\section*{Conventions}

A charge-coupled device (CCD) moves packets of electrons from gate to gate. The charge-transfer inefficiency $\varepsilon$, with $0<\varepsilon<1$, is the fraction of the charge under a gate that one transfer leaves behind. A packet makes $n$ transfers on its way to the serial register. The pixel pitch along the transfer direction is $p$, and $f$ is a spatial frequency in cycles per unit length. The modulation transfer function (MTF) is that of the charge transfer alone: the modulation after $n$ transfers divided by the modulation before them.

\section*{Problem 1. Charge left under a gate}

Electrons lie uniformly under a gate of length $L$, $0<x<L$, when the next gate opens at $t=0$. They move by one-dimensional diffusion with constant coefficient $D$, without drift. A barrier at $x=0$ reflects them, and the well of the next gate takes up every electron that reaches $x=L$. Find the fraction $r(t)$ still under the gate at time $t$.

\subsection*{Solution}

Let $u(x,t)$ be the number of electrons per unit length and $N_0$ their initial number. The problem to solve is
\begin{equation}
\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2},\qquad
\left.\frac{\partial u}{\partial x}\right|_{x=0}=0,\qquad u(L,t)=0,\qquad u(x,0)=\frac{N_0}{L}.
\end{equation}
The product $\cos(k x)\,e^{-Dk^2t}$ solves the diffusion equation and has zero slope at $x=0$. It vanishes at $x=L$ if $\cos kL=0$, which gives
\begin{equation}
k_m=\frac{(2m+1)\pi}{2L},\qquad m=0,1,2,\dots
\end{equation}
These cosines are orthogonal on $0<x<L$, and the integral of each square is $L/2$. With $\sin k_mL=(-1)^m$, the coefficient of mode $m$ in the uniform initial density is
\begin{equation}
a_m=\frac{2}{L}\int_0^L\frac{N_0}{L}\cos(k_mx)\,dx=\frac{2N_0(-1)^m}{L^2k_m}.
\end{equation}
Integrating each mode over the gate gives another factor $(-1)^m/k_m$. The signs cancel, and division by $N_0$ leaves
\begin{equation}
r(t)=\sum_{m=0}^{\infty}\frac{8}{(2m+1)^2\pi^2}\,e^{-(2m+1)^2t/\tau},\qquad
\tau=\frac{4L^2}{\pi^2D}.
\label{eq:series}
\end{equation}
The fraction does not depend on $N_0$, so a large and a small packet lose the same share.

\section*{Problem 2. The slowest mode and its time constant}

(a) Show that the term $m=0$ gives
\begin{equation}
r(t)\simeq\frac{8}{\pi^2}\exp\!\left(-\frac{\pi^2Dt}{4L^2}\right),
\label{eq:lead}
\end{equation}
and bound the relative error. (b) Show that $r(t)\le e^{-t/\tau}$. (c) Evaluate $\tau$ at 170 K for a model channel with an assumed gate length of 5 $\mu$m and an assumed electron mobility of 2000 cm$^2$/(V\,s). The electrons are nondegenerate.

\subsection*{Solution}

(a) Dividing the series \eqref{eq:series} by its first term gives
\begin{equation}
\frac{r(t)}{(8/\pi^2)e^{-t/\tau}}=1+\sum_{m=1}^{\infty}\frac{e^{-[(2m+1)^2-1]t/\tau}}{(2m+1)^2}.
\end{equation}
For $m\ge1$ the bracket is at least 8. Since $\sum_{m\ge0}(2m+1)^{-2}=\pi^2/8$, the relative error $\delta$ obeys
\begin{equation}
0<\delta\le\left(\frac{\pi^2}{8}-1\right)e^{-8t/\tau}.
\label{eq:delta}
\end{equation}

(b) The weights $8/[(2m+1)^2\pi^2]$ add up to 1, and no mode decays more slowly than $e^{-t/\tau}$. Their weighted sum therefore cannot exceed $e^{-t/\tau}$.

(c) For nondegenerate electrons of mobility $\mu$ the Einstein relation is $D=\mu k_{\mathrm B}T/e$, with $e$ the elementary charge. It gives $D=29.3$ cm$^2$/s, and hence $\tau=3.46$ ns.

\section*{Problem 3. One transfer acting on a train of packets}

Packets reach a gate one after another, numbered $j$ in order of arrival, with charges $q_j$. Every transfer leaves the same fraction $\varepsilon$ behind. This remainder waits under the gate, joins the next packet there, and is spread uniformly with it before the next transfer. No charge is lost. How does one transfer distribute a single unit packet?

\subsection*{Solution}

Let $s_j$ be the charge under the gate just before transfer $j$, and $q'_j$ the charge passed on. The remainder of the previous transfer adds to the new packet:
\begin{equation}
s_j=q_j+\varepsilon s_{j-1},\qquad q'_j=(1-\varepsilon)s_j.
\end{equation}
For $q_0=1$, all other $q_j=0$ and an initially empty gate, the first relation gives $s_k=\varepsilon^k$ for $k\ge0$. The fraction that leaves $k$ packets late is therefore
\begin{equation}
h_k=(1-\varepsilon)\varepsilon^k,\qquad k=0,1,2,\dots
\end{equation}
The geometric series gives $\sum_kh_k=1$, as conservation of charge requires.

\section*{Problem 4. The tail after $n$ transfers}

Every one of $n$ gates in succession acts as in Problem 3. Find the fraction $P_k$ of a unit packet that arrives $k$ packets late, and the mean delay.

\subsection*{Solution}

The delays of successive transfers add, so their distributions are convolved and their generating functions multiply. For one transfer
\begin{equation}
G(z)=\sum_{k=0}^{\infty}h_kz^k=\frac{1-\varepsilon}{1-\varepsilon z},\qquad |\varepsilon z|<1,
\label{eq:gen}
\end{equation}
and for $n$ transfers the function is $G(z)^n$. The binomial series of $(1-\varepsilon z)^{-n}$ supplies the coefficient of $z^k$:
\begin{equation}
P_k=\binom{n+k-1}{k}(1-\varepsilon)^n\varepsilon^k.
\label{eq:nb}
\end{equation}
The mean delay, in packets, is the derivative of $G(z)^n$ at $z=1$:
\begin{equation}
\langle k\rangle=\frac{n\varepsilon}{1-\varepsilon}.
\end{equation}

\section*{Problem 5. The Poisson limit}

Let $n\to\infty$ and $\varepsilon\to0$ with $\lambda=n\varepsilon$ fixed. Find the limit of $P_k$ for fixed $k$, and its mean.

\subsection*{Solution}

Writing out the binomial coefficient with $\varepsilon=\lambda/n$ turns \eqref{eq:nb} into
\begin{equation}
P_k=\frac{\lambda^k}{k!}\left(1-\frac{\lambda}{n}\right)^{n}\prod_{i=0}^{k-1}\left(1+\frac{i}{n}\right).
\end{equation}
The product has a fixed number of factors and tends to 1. The power tends to $e^{-\lambda}$. Hence
\begin{equation}
P_k\to e^{-\lambda}\frac{\lambda^k}{k!},\qquad \lambda=n\varepsilon.
\label{eq:poisson}
\end{equation}
This is a Poisson distribution of mean $n\varepsilon$. The fraction $e^{-\lambda}$ stays in its own packet, and $\lambda e^{-\lambda}$ arrives one packet late.

\section*{Problem 6. The modulation transfer function}

A long train of packets carries the pattern $q_j=A+B\cos(\theta j)$, with $\theta=2\pi fp$ and $A\ge B>0$. All its packets make $n$ transfers. Use the Poisson limit to find the pattern at the output and the MTF.

\subsection*{Solution}

Packet $j$ at the output collects charge that started in packets $j-k$:
\begin{equation}
q^{\mathrm{out}}_j=\sum_{k=0}^{\infty}P_kq_{j-k}
=A+B\,\mathrm{Re}\left[e^{i\theta j}H(\theta)\right],\qquad
H(\theta)=\sum_{k=0}^{\infty}P_ke^{-ik\theta}.
\end{equation}
The mean $A$ is unchanged because the $P_k$ add up to 1. Inserting \eqref{eq:poisson} and summing the exponential series gives
\begin{equation}
H(\theta)=\exp\left[-\lambda\left(1-e^{-i\theta}\right)\right]
=e^{-\lambda(1-\cos\theta)}\,e^{-i\lambda\sin\theta}.
\end{equation}
The output pattern is therefore
\begin{equation}
q^{\mathrm{out}}_j=A+B\,e^{-\lambda(1-\cos\theta)}\cos(\theta j-\lambda\sin\theta).
\end{equation}
The modulation falls from $B/A$ to $|H|B/A$, so that
\begin{equation}
\mathrm{MTF}(f)=\exp\left\{-n\varepsilon\left[1-\cos(2\pi fp)\right]\right\}.
\label{eq:mtf}
\end{equation}
The phase $\lambda\sin\theta$ delays the pattern by $\lambda\sin\theta/\theta$ packets, which tends to $\lambda$ packets as $f\to0$.

\section*{Problem 7. Nyquist frequency and finite inefficiency}

(a) Evaluate \eqref{eq:mtf} at the Nyquist frequency $f_{\mathrm N}=1/(2p)$. (b) Find the MTF for finite $n$ and $\varepsilon$ without the Poisson limit, and bound the difference between the two logarithms.

\subsection*{Solution}

(a) At $f_{\mathrm N}$ the angle is $\theta=\pi$, the pattern alternates from packet to packet, and $1-\cos\theta=2$:
\begin{equation}
\mathrm{MTF}(f_{\mathrm N})=e^{-2n\varepsilon}.
\label{eq:nyq}
\end{equation}
Since $1-\cos\theta$ rises from $\theta=0$ to $\theta=\pi$, this is the lowest value in the range $0\le f\le f_{\mathrm N}$.

(b) Before the limit, $H(\theta)=G(e^{-i\theta})^n$ with $G$ from \eqref{eq:gen}. Expanding the logarithms of $1-\varepsilon$ and $1-\varepsilon e^{-i\theta}$ and taking the real part gives
\begin{equation}
\ln|H(\theta)|=-n\sum_{m=1}^{\infty}\frac{\varepsilon^m}{m}\left[1-\cos(m\theta)\right].
\label{eq:log}
\end{equation}
The term $m=1$ is the exponent of \eqref{eq:mtf}. In the other terms the bracket is at most 2 and $2/m\le1$, so together they amount to no more than
\begin{equation}
n\sum_{m=2}^{\infty}\varepsilon^m=\frac{n\varepsilon^2}{1-\varepsilon}.
\label{eq:bound}
\end{equation}
At $\theta=\pi$ the even terms vanish and the odd ones add up to
\begin{equation}
|H(\pi)|=\left(\frac{1-\varepsilon}{1+\varepsilon}\right)^n=e^{-2n\,\mathrm{artanh}\,\varepsilon}.
\end{equation}

\section*{Problem 8. A buried-channel CCD with 4096 rows at 170 K}

A model of an astronomical CCD has 4096 rows and the channel of Problem 2. Each pixel has three gates of length $L$, so $p=3L$, and collects its charge under one of them. Three transfers move a packet by one row, and row number $r$, counted from the serial register, needs $3r$ transfers. The total inefficiency is an assumed 5 parts per million per transfer and includes the diffusion remainder. All remainders behave as in Problem 3. Each transfer lasts an assumed 10 $\mu$s.

(a) A star puts 10000 electrons into the farthest row, and the packets read after it start empty. Where do the electrons arrive? (b) Find the MTF at $f_{\mathrm N}$ and $f_{\mathrm N}/2$ for a pattern near the far end, taking $n$ of the farthest row for all its packets. (c) Show that diffusion supplies less than one hundredth of $\varepsilon$. (d) Suppose instead that diffusion were the sole cause of inefficiency. How long must a transfer last for an MTF of 0.95 at $f_{\mathrm N}$?

\subsection*{Solution}

(a) The farthest row makes $n=12288$ transfers, and the mean of its tail is $\lambda=n\varepsilon=0.0614$. The bound \eqref{eq:bound} is below one millionth, so the Poisson forms are used. By \eqref{eq:poisson}, the mean numbers of electrons are:
\begin{itemize}
\item 9404 in the star's own packet,
\item 578 in the next packet,
\item 18.1 in all later packets together.
\end{itemize}
The tail points away from the serial register, because the packets read later belong to positions farther from it.

(b) The pitch is 15.0 $\mu$m, and $f_{\mathrm N}$ is 33.3 cycles per millimetre. Equation \eqref{eq:nyq} gives
\begin{equation}
\mathrm{MTF}(f_{\mathrm N})=e^{-2\lambda}=0.884.
\end{equation}
At $f_{\mathrm N}/2$ the angle is $\pi/2$ and its cosine vanishes, so \eqref{eq:mtf} gives $e^{-\lambda}=0.940$. A pattern in the middle of the array makes half as many transfers and has this same value at $f_{\mathrm N}$.

Spatial frequency $f$ runs from zero to $f_{\mathrm N}$ in the plot of \eqref{eq:mtf} for patterns near rows 1024, 2048 and 4096, with the inefficiency fixed at 5 parts per million per transfer and the pitch at 15.0 $\mu$m. Each curve starts at 1 and falls to its lowest value at $f_{\mathrm N}$, and the loss of modulation is greater for rows farther from the serial register.

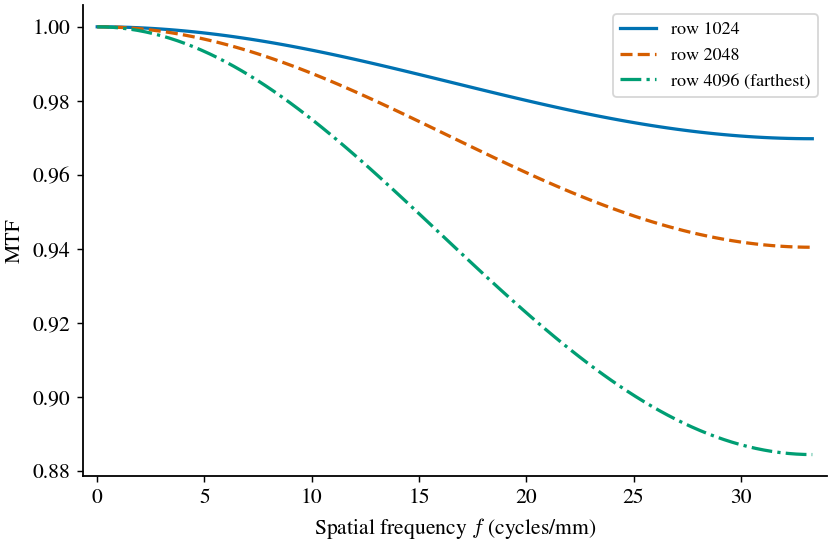

(c) By Problem 2(b) the diffusion remainder is at most $e^{-t/\tau}$. This bound falls to $\varepsilon/100$ at
\begin{equation}
t_1=\tau\ln\frac{100}{\varepsilon},
\end{equation}
which is 58.1 ns. The transfer lasts longer than $t_1$, so diffusion supplies less than one hundredth of $\varepsilon$. Slower clocking can therefore lower $\varepsilon$ through diffusion by less than one hundredth of its value.

(d) Let $M$ be the required MTF. Equation \eqref{eq:nyq} allows the inefficiency
\begin{equation}
\varepsilon_M=\frac{\ln(1/M)}{2n},
\end{equation}
which is 2.09 parts per million. Setting the remainder \eqref{eq:lead} equal to $\varepsilon_M$ and solving for the time gives
\begin{equation}
t_M=\tau\ln\frac{8}{\pi^2\varepsilon_M}=\frac{4L^2}{\pi^2D}\,\ln\frac{16\,n}{\pi^2\ln(1/M)}.
\end{equation}
The result is $t_M=44.5$ ns. At this time the error bound \eqref{eq:delta} is below one millionth, which justifies the use of the slowest mode alone. Since $t_M$ is shorter than the assumed transfer time, the model CCD would meet the requirement if diffusion were its sole cause of inefficiency. With its assumed total inefficiency it does not, because the value found in (b) lies below 0.95.